## Effective width of stacked sheets and fins at equal footprint

A transistor whose gate wraps around its channel has two widths. One is the span that it occupies on the wafer, its footprint. The other is the length of gated boundary along which it conducts, its effective width. This section derives the relation between current and gated boundary, and then compares a row of fins with a stack of sheets that occupies the same span.

### Premises and conventions

Let $x$ run across the device in the wafer plane, $y$ run vertically, and $z$ run along the channel from the source at $z=0$ to the drain at $z=L$. Each semiconductor body has a rectangular cross-section that does not change with $z$. Heights are measured from the top surface of the isolation, and nothing below that surface conducts. The geometry is fixed by three premises.

- **G1. Fins.** The fin device has $n$ identical fins of thickness $t$ along $x$ and height $H$ along $y$, at a centre-to-centre pitch $P$. The gate covers the two sidewalls and the top of each fin, but not its base.
- **G2. Sheets.** The stacked device has $N$ identical sheets of thickness $T$ along $y$, placed one above another. The gate covers all four faces of each sheet. A gap of height $S$ lies under every sheet, including the lowest.
- **G3. Gate stack.** Every gated face carries a dielectric of thickness $d$ and permittivity $\varepsilon$. Every gap must have room for two such layers and for gate metal of thickness at least $m>0$. Hence $S\ge S_{\min}$ and $P-t\ge S_{\min}$, where $S_{\min}=2d+m$.

Let $\Gamma$ be the gated boundary of all the bodies of one device in a cross-section, and let $s$ be arc length along it. Both devices are n-channel transistors in a steady state, with voltages measured from the source. The electrical premises are the following.

- **E1. Charge sheet.** The mobile electrons form a layer of zero thickness on $\Gamma$. In each cross-section this layer is at a single potential $V(z)$.
- **E2. Gradual channel.** The mobile charge at $z$ is set by the local voltage across the dielectric, through a capacitance per unit area $c(s)$. All faces of both devices have the same threshold voltage $V_T$.
- **E3. Drift.** The electrons drift along $z$ with a mobility $\mu(s)$ that is independent of the fields.
- **E4. Contacts and bias.** The bodies of a device are connected in parallel to source and drain, without series resistance. Both devices have the same length $L$, gate voltage $V_G$ and drain voltage $V_D$, with $0<V_D<V_{\mathrm{ov}}$, where $V_{\mathrm{ov}}=V_G-V_T$ is the overdrive.
- **E5. Equivalent faces.** On all of $\Gamma$, in both devices, the mobility has one value $\mu$ and the capacitance per unit area has the parallel-plate value $c_0=\varepsilon/d$.

The main result uses all of these premises. Two later subsections relax E5, first for the mobility and then for the capacitance.

### Why the gated perimeter acts as a width

By E1 and E2, the magnitude of the mobile charge per unit area is

$$
\sigma(s,z)=c(s)\,[V_{\mathrm{ov}}-V(z)]. \tag{1}
$$

The field along the channel has magnitude $dV/dz$. By E3, a strip of the boundary of width $ds$ therefore carries the current $\mu\sigma\,(dV/dz)\,ds$, counted positive from drain to source. The strips conduct in parallel, and $V$ does not depend on $s$, so their sum is

$$
I=K\,[V_{\mathrm{ov}}-V(z)]\,\frac{dV}{dz},
\qquad
K=\int_\Gamma \mu(s)\,c(s)\,ds. \tag{2}
$$

Charge conservation in the steady state makes $I$ independent of $z$. Integrating Eq. (2) from source to drain, with $V(0)=0$ and $V(L)=V_D$ by E4, gives

$$
I=\frac{K}{L}\int_0^{V_D}(V_{\mathrm{ov}}-V)\,dV
=\frac{K}{L}\left(V_{\mathrm{ov}}V_D-\frac{V_D^2}{2}\right). \tag{3}
$$

If the integration is stopped at $z$ instead, it gives $V_{\mathrm{ov}}V-V^2/2=Iz/K$. The root of this quadratic that vanishes at the source is

$$
V(z)=V_{\mathrm{ov}}-\sqrt{V_{\mathrm{ov}}^2-\frac{z}{L}\left(2V_{\mathrm{ov}}V_D-V_D^2\right)}. \tag{4}
$$

The quantity under the root falls linearly from $V_{\mathrm{ov}}^2$ to $(V_{\mathrm{ov}}-V_D)^2$. The charge in Eq. (1) is thus positive along the whole channel in the bias range of E4. Equation (4) does not contain $K$, so bodies of any cross-section share one potential profile, in agreement with E1.

The cross-section enters Eq. (3) through the single factor $K$. Under E5 the integrand of $K$ is constant, and

$$
I=\mu c_0\,\frac{W}{L}\left(V_{\mathrm{ov}}V_D-\frac{V_D^2}{2}\right),
\qquad
W=\int_\Gamma ds. \tag{5}
$$

This is the current of a flat channel of width $W$ that obeys the same premises. We accordingly define the **effective width** as $W$, the total gated perimeter. At equal bias, the currents of two devices stand in the ratio of their effective widths.

The same length fixes the stored charge. As $V_D\to0$, Eq. (1) integrated over the channel gives the charge $c_0WLV_{\mathrm{ov}}$, so the gate-to-channel capacitance is $c_0WL$. A change of $W$ multiplies the current and this capacitance by the same factor and leaves their quotient unchanged.

### The ratio at equal footprint

Place the left wall of the first fin at $x=0$. A row of $n$ fins contains $n$ bodies of thickness $t$ and $n-1$ gaps of width $P-t$. The right wall of the last fin therefore lies at

$$
F=nt+(n-1)(P-t)=(n-1)P+t. \tag{6}
$$

We take this span of semiconductor as the footprint, and **equal footprint** means that each sheet has the width $F$. If both devices keep the same lateral clearance from their neighbours, they then repeat with the same period along $x$. A comparison at equal $F$ is therefore also a comparison of effective width per unit of lateral period.

By G1, one fin has two gated sidewalls of height $H$ and one gated top of width $t$. By G2, one sheet has two gated horizontal faces of width $F$ and two gated edges of height $T$. The gated perimeters of single bodies are

$$
p_f=2H+t,\qquad p_s=2(F+T), \tag{7}
$$

and the effective widths of the two devices are $W_f=np_f$ and $W_s=Np_s$. Their ratio is the main result:

$$
\boxed{\;R=\frac{W_s}{W_f}=\frac{2N(F+T)}{n(2H+t)},\qquad F=(n-1)P+t.\;} \tag{8}
$$

Under G1–G3 and E1–E5, $R$ is also the ratio of the drain currents and of the gate-to-channel capacitances. The stack carries more current than the fins when $R>1$.

Two break-even conditions follow at once. Since $R$ is proportional to $N$, the stack matches or exceeds the fins when $N$ is an integer not smaller than

$$
N_*=\frac{n(2H+t)}{2(F+T)}. \tag{9}
$$

Alternatively, hold $N$ fixed and let the sheets have a free width $w$. Solving $2N(w+T)=W_f$ gives

$$
w_*=\frac{n(2H+t)}{2N}-T. \tag{10}
$$

The condition $R>1$ is equivalent to $w_*<F$. When $w_*>F$, the quotient $w_*/F$ is the factor by which the stack must outgrow the span of the fins to carry their current.

### Dependence on the number of fins

The number of fins appears in both the numerator and the denominator of Eq. (8). To separate the two effects, use Eq. (6) to write $F+T=nP-(P-t-T)$. Then

$$
R(n)=R_\infty\left[1-\frac{P-t-T}{nP}\right],
\qquad
R_\infty=\frac{2NP}{2H+t}. \tag{11}
$$

The limit $R_\infty$ for a wide device is a ratio of increments. One more fin adds $2H+t$ to $W_f$. It also widens the span by $P$, which lengthens each of the $2N$ horizontal faces of the stack by $P$ and adds $2NP$ to $W_s$.

Subtracting successive values of Eq. (11) gives

$$
R(n+1)-R(n)=\frac{2N\,(P-t-T)}{(2H+t)\,n(n+1)}. \tag{12}
$$

The sign of this difference is that of $P-t-T$. If the gap between fins exceeds the sheet thickness, so that $P>t+T$, the ratio rises with $n$ toward $R_\infty$, and the single fin is the case least favourable to the stack. The reason lies in Eq. (6): the sheets extend across the gaps between the fins, and the span of a single fin contains no gap. For $P=t+T$ the ratio is independent of $n$, and for $P<t+T$ it falls with $n$.

To find where the two devices cross, write the difference of their widths as

$$
W_s-W_f=n\,[\,2NP-(2H+t)\,]-2N(P-t-T). \tag{13}
$$

Take $P>t+T$, so that the last term lowers the difference. If $R_\infty\le1$, the square bracket is not positive, and the fins have the larger effective width for every $n$. If $R_\infty>1$, the difference increases linearly with $n$, and the stack has the larger effective width for

$$
n>n_*=\frac{2N(P-t-T)}{2NP-(2H+t)}. \tag{14}
$$

### Adding a limit on height

Equation (8) places no limit on $N$, because equal footprint says nothing about height. By G2, the top of the uppermost sheet lies at $N(T+S)$. We now require that this surface be no higher than the top of the fins, and write

$$
H=N(T+S)+\Delta,\qquad \Delta\ge0, \tag{15}
$$

where $\Delta$ is the unused height. Together with G3, this bounds the number of sheets by $N\le H/(T+S_{\min})$.

At equal height, $\Delta=0$. Substituting Eq. (15) into $R_\infty$ and dividing numerator and denominator by $2N$ gives

$$
R_\infty=\frac{P}{T+S+t/(2N)}. \tag{16}
$$

For wide devices the comparison is thus one between two pitches. The limit $R_\infty$ exceeds unity when the lateral pitch $P$ of the fins exceeds the vertical pitch $T+S$ of the sheets by more than $t/(2N)$. This last term accounts for the gated tops of the fins.

For a single fin the pitch $P$ drops out and $F=t$. We call sheets of this width **wires**. Equation (8) becomes

$$
R(1)=\frac{2N(t+T)}{2H+t}. \tag{17}
$$

Inserting Eq. (15) into $W_s-W_f=2N(t+T)-2H-t$ cancels the terms in $T$ and leaves

$$
W_s-W_f=(2N-1)\,t-2NS-2\Delta. \tag{18}
$$

Each term can be identified by forming the wires from the fin. Removing $N$ slices of height $S$ takes away a length $2NS$ of sidewall, and lowering the top by $\Delta$ takes away a further $2\Delta$. The wires have $2N$ gated horizontal faces where the fin had one, so the cuts create $2N-1$ new faces of width $t$. The sidewalls that remain are common to both devices, which is why $T$ cancels.

At equal height, the wires therefore match or exceed the fin when

$$
S\le S_*=t\left(1-\frac{1}{2N}\right). \tag{19}
$$

The threshold $S_*$ is smaller than $t$ for every $N$. Moreover, if $S\ge t$, Eq. (18) gives $W_s-W_f\le -t$. It follows that **when the gate stack needs a gap at least as large as the fin thickness, no stack of wires within the span and height of a single fin reaches the effective width of that fin**, whatever the number and thickness of the wires.

### Unequal mobilities on horizontal and vertical faces

The two devices divide their perimeters differently between horizontal and vertical faces. To find the effect of this on the current, keep $c=c_0$ but replace the single mobility of E5 by $\mu_h$ on horizontal faces and $\mu_v$ on vertical faces. Let $\eta=\mu_h/\mu_v$. The integral in Eq. (2), taken face by face, is $\mu_vc_0\,n(2H+\eta t)$ for the fins and $\mu_vc_0\,2N(\eta F+T)$ for the stack. By Eq. (3) the current ratio is

$$
R_\mu=\frac{2N(\eta F+T)}{n(2H+\eta t)}, \tag{20}
$$

which reduces to $R$ at $\eta=1$. Its derivative is

$$
\frac{dR_\mu}{d\eta}=\frac{2N\,(2HF-tT)}{n\,(2H+\eta t)^2}. \tag{21}
$$

This is positive for a stack that obeys Eq. (15), because $F\ge t$ and $H>T$. A higher mobility on horizontal faces thus favours the stack. Setting $R_\mu=1$ and collecting the terms in $\eta$ gives the break-even value

$$
\eta_*=\frac{2(nH-NT)}{2NF-nt}. \tag{22}
$$

The numerator is positive by Eq. (15), and the denominator is positive because $F\ge nt$. They are, respectively, the excess of vertical boundary in the fins and the excess of horizontal boundary in the stack.

### Bounds on the effect of the corners

A fin has two gated corners and a sheet has four, so the parallel-plate value in E5 need not serve equally for both. Restore a uniform mobility, but let $c(s)$ be determined by Laplace's equation in the cross-section. Let the dielectric fill all points within a distance $d$ of the body, so that it consists of flat strips joined by quarter discs of radius $d$. For a fin, let it end on the isolation plane, with no electric flux through that plane.

By G3, gate metal separates the bodies, so their capacitances add. For one body, let $C'=\int c\,ds$ be the capacitance per unit channel length, and define its electrostatic width as $W_C=C'd/\varepsilon$. Each body then contributes $\mu c_0W_C$ to $K$, and Eq. (5) holds with the sum of the $W_C$ in place of $W$.

Dirichlet's principle, for a uniform charge-free dielectric between two equipotentials, states that

$$
C'=\varepsilon\,\min_\psi\int|\nabla\psi|^2\,dA. \tag{23}
$$

The integral covers the dielectric, and the minimum is taken over functions with $\psi=0$ on the channel and $\psi=1$ on the gate. No constraint is imposed on a boundary that carries no flux.

For a lower bound, discard the quarter discs and keep the part of the gradient normal to each face. Both operations can lower the integral but cannot raise it. Let $u$ be the distance from the body. Along each normal, the Cauchy–Schwarz inequality gives

$$
1=\left(\int_0^d\frac{\partial\psi}{\partial u}\,du\right)^2
\le d\int_0^d\left(\frac{\partial\psi}{\partial u}\right)^2du. \tag{24}
$$

The flat strips have a total length equal to the gated perimeter $p$ of the body. Hence $C'\ge\varepsilon p/d$, or $W_C\ge p$.

For an upper bound, insert a trial function that depends on $u$ alone. The curve at distance $u$ consists of straight parts of total length $p$ and one quarter circle for each corner. Its length is $p+\theta u$, with $\theta=\pi$ for a fin and $\theta=2\pi$ for a sheet. Since $|\nabla u|=1$, the area element is $(p+\theta u)\,du$. The choice $\psi=\ln(1+\theta u/p)/\ln(1+\theta d/p)$ meets both boundary values and gives

$$
\int_0^d\left(\frac{d\psi}{du}\right)^2(p+\theta u)\,du
=\frac{\theta}{\ln(1+\theta d/p)}. \tag{25}
$$

The minimum in Eq. (23) cannot exceed this value, so

$$
p\le W_C\le U(p,\theta)=\frac{\theta d}{\ln(1+\theta d/p)}\le p+\frac{\theta d}{2}. \tag{26}
$$

The last step uses $\ln(1+\xi)\ge2\xi/(2+\xi)$ for $\xi\ge0$. This holds because the difference of the two sides vanishes at $\xi=0$ and has the non-negative derivative $\xi^2/[(1+\xi)(2+\xi)^2]$. The corners therefore add at most $\pi d/4$ each to the width.

Let $R_C$ be the current ratio with the corners included. Pairing the lower bound for one device with the upper bound for the other gives

$$
\frac{N\,p_s}{n\,U(p_f,\pi)}\le R_C\le\frac{N\,U(p_s,2\pi)}{n\,p_f}. \tag{27}
$$

By Eq. (26), both bounds tend to $R$ as $d/p_f$ and $d/p_s$ tend to zero. Equation (8) is thus the thin-dielectric limit of the current ratio, and Eq. (27) brackets that ratio at finite thickness.

### Numerical illustration: one fin against three wires

Consider a single fin with $t$ = 6 nm and $H$ = 50 nm, and a stack of three wires on the same span, $F$ = 6 nm. We assume a wire thickness $T$ = 5 nm, a dielectric thickness $d$ = 2 nm and a least metal thickness $m$ = 3 nm. The results below belong to this model geometry.

The smallest allowed gap is $S_{\min}$ = 7 nm. At equal height, Eq. (15) gives $S=H/3-T$ = 11.7 nm, which satisfies G3. The gated boundary divides as follows.

| Quantity | One fin | Three wires |
|---|---|---|
| Vertical faces (nm) | 100.0 | 30.0 |
| Horizontal faces (nm) | 6.0 | 36.0 |
| Effective width $W$ (nm) | 106.0 | 66.0 |
| Width per unit span $W/F$ | 17.7 | 11.0 |

Equation (17) gives $R$ = 0.623. In the terms of Eq. (18), the cuts remove 70 nm of sidewall and create 30 nm of horizontal face, a net loss of 40 nm. To break even at equal height, the gap would have to shrink to $S_*$ = 5 nm, which is less than $S_{\min}$.

Adding wires does not close the deficit within the height of the fin. Equation (9) gives $N_*$ = 4.82, so five wires are needed. Even with the smallest allowed gap they stand 60 nm high, above the top of the fin. Since $S_{\min}>t$, Eq. (18) shows that no other wire thickness gives a match within that height either.

Widening the stack does close it. By Eq. (10), three sheets match the fin at $w_*$ = 12.7 nm, which is 2.11 times its span. For the span to grow on both sides of the comparison, more fins are needed. With an assumed pitch $P$ = 30 nm, Eq. (14) gives $n_*$ = 1.54. Two fins span 36 nm, and three sheets of that width already exceed them, with $R$ = 1.16. The ratio then rises toward $R_\infty$ = 1.70.

Stacks of two, three and four sheets all fall short of a single fin but overtake a wider row, from two fins onward for $N=3$ and $N=4$ and only from six onward for $N=2$. The curves show Eq. (8) at equal footprint, with $n$ treated as continuous and with $t$ = 6 nm, $H$ = 50 nm, $T$ = 5 nm and $P$ = 30 nm held fixed. Four sheets are the most that fit within the height of the fins at the smallest allowed gap.

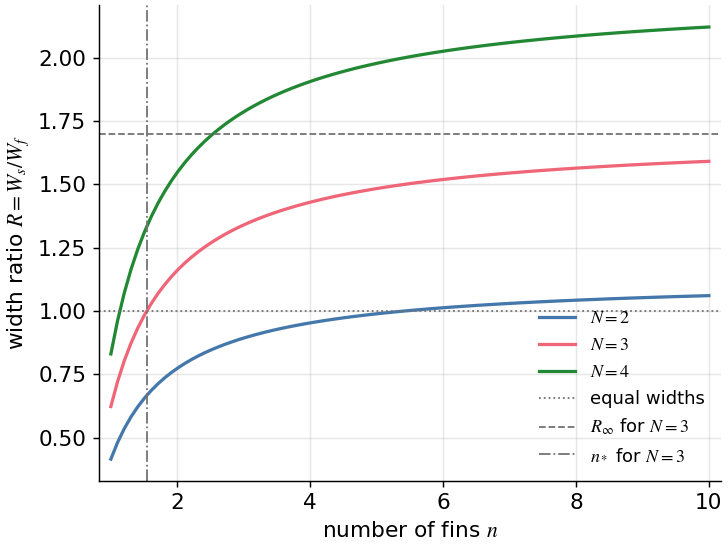

Finally, return to the single fin and relax E5. With unequal mobilities, Eq. (22) shows that the three wires match its current when the horizontal faces have $\eta_*$ = 2.33 times the mobility of the vertical ones. With a uniform mobility and the corners included, Eq. (26) limits the electrostatic width to at most 27.8 nm for each wire and 109 nm for the fin. Equation (27) then places $R_C$ between 0.605 and 0.787. The upper bound is below unity, so the three wires carry less current than the fin on the same footprint even when their twelve corners are given the largest contribution that Eq. (26) allows.